Self-annealing of a plated copper film from nuclei at its bottom face

PROBLEM

A plated Cu film of thickness h = 200 nm self-anneals: new grains consume the fine-grained deposit. Model the film as a laterally infinite slab 0 ≤ z ≤ h. The nuclei are points in the bottom plane z = 0, placed independently and uniformly (a Poisson pattern) with density N = 0.01 µm⁻². All start to grow at t = 0, and none forms later. Each front advances into the deposit at a constant speed v, the same in every direction and at every height. It stops where it meets another new grain or a face of the film. Take the assumed value v = 0.1 nm/s. All results below belong to this model.

Let X be the expected transformed fraction of the film volume, and write R = vt. Define Y = −ln(1 − X) and the local Avrami exponent n = d ln Y/d ln t.

(a) Derive X for R ≤ h and for R > h.
(b) Find X when the fronts reach the top face, and the times at which X = 1/2 and X = 9/10.
(c) Follow n through the transformation.
(d) Compare the result with 1 − exp(−Xₑ), where the extended fraction Xₑ counts the grain volumes inside the film as if grains could overlap.
(e) Find the final grain size.

SOLUTION

(a) The law

On collisions between grains. Take a point P in the film and its nearest nucleus O, at distance d. For any point Q on the segment OP and any other nucleus O′, the triangle inequality gives

|O′Q| ≥ |O′P| − |QP| ≥ d − |QP| = |OQ|.

No other front therefore reaches Q before the front from O. The segment lies inside the slab, so that front travels along it unobstructed and arrives at P at time d/v. Hence P is untransformed precisely when no nucleus lies within distance R of it. Collisions need no further correction.

On the chance of finding no nucleus. For a point at height z < R, the sphere of radius R around it cuts the bottom plane in a disc of area b = π(R² − z²). Scatter NS nuclei independently over a large area S that contains the disc. All of them miss it with probability (1 − b/S)^(NS), which tends to exp(−Nb) as S → ∞. With the inverse length q = √(πN), the probability that the point is untransformed is

p(z) = exp[−q²(R² − z²)] for z < R,
p(z) = 1 for z ≥ R.   (1)

On the step from a probability to a volume. The expected untransformed volume is the integral of p over the film. Since p does not depend on the lateral position,

1 − X = (1/h) ∫₀ʰ p(z) dz.   (2)

On the stage R ≤ h. The layer between z = R and z = h is untouched and contributes h − R to the integral. For the rest, introduce the Dawson function

F(u) = exp(−u²) ∫₀ᵘ exp(w²) dw.

The substitution w = qz turns the integral of p from 0 to R into F(qR)/q. Thus 1 − X = [h − R + F(qR)/q]/h, or

X = R/h − F(qR)/(qh) for R ≤ h.   (3)

From here on write u = qR and a = qh, both pure numbers.

On the apparent linear term. Multiplying the series of the two factors of F gives F(u) = u − 2u³/3 + 4u⁵/15 − …. The first term cancels R/h in (3), and the leading term that remains is

X ≈ 2u³/(3a) = (2πR³/3)N/h.

This is the volume of N separate hemispheres per unit area, divided by the film volume per unit area.

On the stage R > h. Now the first line of (1) holds at every height, and the factor that depends on time leaves the integral:

1 − X = exp(−q²R²) (1/h) ∫₀ʰ exp(q²z²) dz = A exp(−u²),   (4)

A = ∫₀¹ exp(a²y²) dy = exp(a²)F(a)/a, with y = z/h.

The constant A exceeds 1 because its integrand does for y > 0. At R = h, both (3) and (4) give 1 − X = F(a)/a, so the two stages join continuously.

(b) The numbers

On the scales. The data give

q = √(π × 0.01 µm⁻²) = 0.1772 µm⁻¹,
a = 0.1772 µm⁻¹ × 0.200 µm = 0.03545,
qv = 0.1772 µm⁻¹ × 1.00 × 10⁻⁴ µm/s = 1.772 × 10⁻⁵ s⁻¹,
ln A = 4.189 × 10⁻⁴.

The fronts reach the top face at t = h/v = 200 nm/(0.1 nm/s) = 2000 s. At that moment X = 1 − F(a)/a = 8.37 × 10⁻⁴.

On the choice of branch. This fraction is below 1/2, so both requested times belong to the stage R > h. There (4) reads Y = u² − ln A, and u = qvt gives

t = √(Y + ln A)/(qv).   (5)

For X = 1/2, Y = ln 2 and

t = 0.8328/(1.772 × 10⁻⁵ s⁻¹) = 4.70 × 10⁴ s, or 13.1 hours.

For X = 9/10, Y = ln 10 and

t = 1.518/(1.772 × 10⁻⁵ s⁻¹) = 8.56 × 10⁴ s, or 23.8 hours.

The corresponding radii are R = 4.70 µm and R = 8.56 µm.

(c) The exponent

On the early value. Since R is proportional to t, the definition of n becomes n = R(dX/dR)/[(1 − X)Y]. Differentiating the definition of F gives F′ = 1 − 2uF, so (3) yields dX/dR = 2uF(u)/h and

n = 2u²F(u)/[a(1 − X)Y] for R ≤ h.   (6)

As u → 0, F(u) ≈ u and Y ≈ X ≈ 2u³/(3a), so n → 3.

On the late value. For R > h, differentiating Y = u² − ln A gives

n = 2u²/(u² − ln A) = 2(1 + ln A/Y).   (7)

Because ln A > 0 and Y increases with time, n falls steadily toward 2 during this stage. Equations (3) to (7) give:

R = h/2: t = 1000 s, X = 1.05 × 10⁻⁴, n = 3.000
R = h: t = 2000 s, X = 8.37 × 10⁻⁴, n = 3.000
R = 2h: t = 4000 s, X = 0.00460, n = 2.182
R = 4.70 µm: t = 4.70 × 10⁴ s, X = 1/2, n = 2.001

On where the change happens. By (7), n = 5/2 at Y = 4 ln A, that is, at X = 1 − A⁻⁴ = 0.167 % and R = 258 nm. The exponent has thus gone halfway from 3 to 2 before one percent of this film has transformed. An exponent near 2 is therefore compatible with fronts that move at the same speed in all three directions.

The exponent stays close to 3 until the fronts reach the top face, then drops steeply, passes 5/2 at R/h = 1.29 and has almost settled at 2 long before half the film has transformed. The plot shows n against R/h on a logarithmic axis, for h = 200 nm and N = 0.01 µm⁻².

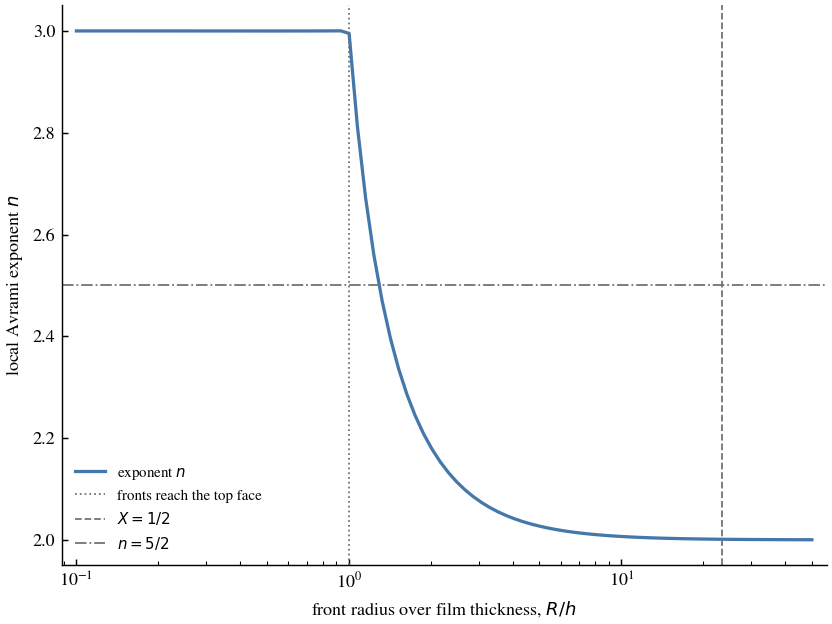

(d) The extended fraction

On the order of averaging. For R ≥ h, a hemisphere cut off by the top face has the volume

∫₀ʰ π(R² − z²) dz = π(R²h − h³/3).

Multiplication by N/h gives Xₑ = u² − a²/3, which is the thickness average of q²(R² − z²). So exp(−Xₑ) averages the exponent of (1) first, whereas (2) exponentiates first. The exponential is convex, and Jensen's inequality gives 1 − X > exp(−Xₑ). The expression 1 − exp(−Xₑ) therefore overestimates X.

On the size of the difference. By (4), the ratio of the two untransformed fractions is constant for R ≥ h:

(1 − X)/exp(−Xₑ) = A exp(−a²/3).   (8)

Term-by-term integration gives A = 1 + a²/3 + a⁴/10 + …, so ln A = a²/3 + 2a⁴/45 + …. The logarithm of the ratio (8) thus begins with 2a⁴/45, and for this film it is 7.02 × 10⁻⁸. A film of the same thickness with a = 2 has N = 31.8 µm⁻², and its ratio (8) is 2.17. The difference is governed by a² = πNh², which compares the squared thickness with the area per nucleus.

(e) The final grains

On their shape and size. Each point ends up in the grain of its nearest nucleus, as shown in (a). Two neighbouring grains therefore meet on the plane that bisects the line between their nuclei. All nuclei lie in z = 0, so these planes are vertical and the grains are columns through the film. There are N columns per unit area, so their mean cross-section is 1/N = 100 µm². A circle of that area has the diameter 2/q = 11.3 µm.

On what the half-time says about grain size. Multiply N by 4 and halve v. The product qv in (5) is unchanged, while a doubles, and the time for X = 1/2 rises by 0.091 %. The diameter 2/q is halved. Two such films agree in half-time to better than one percent, although their final grain diameters differ by a factor of 2.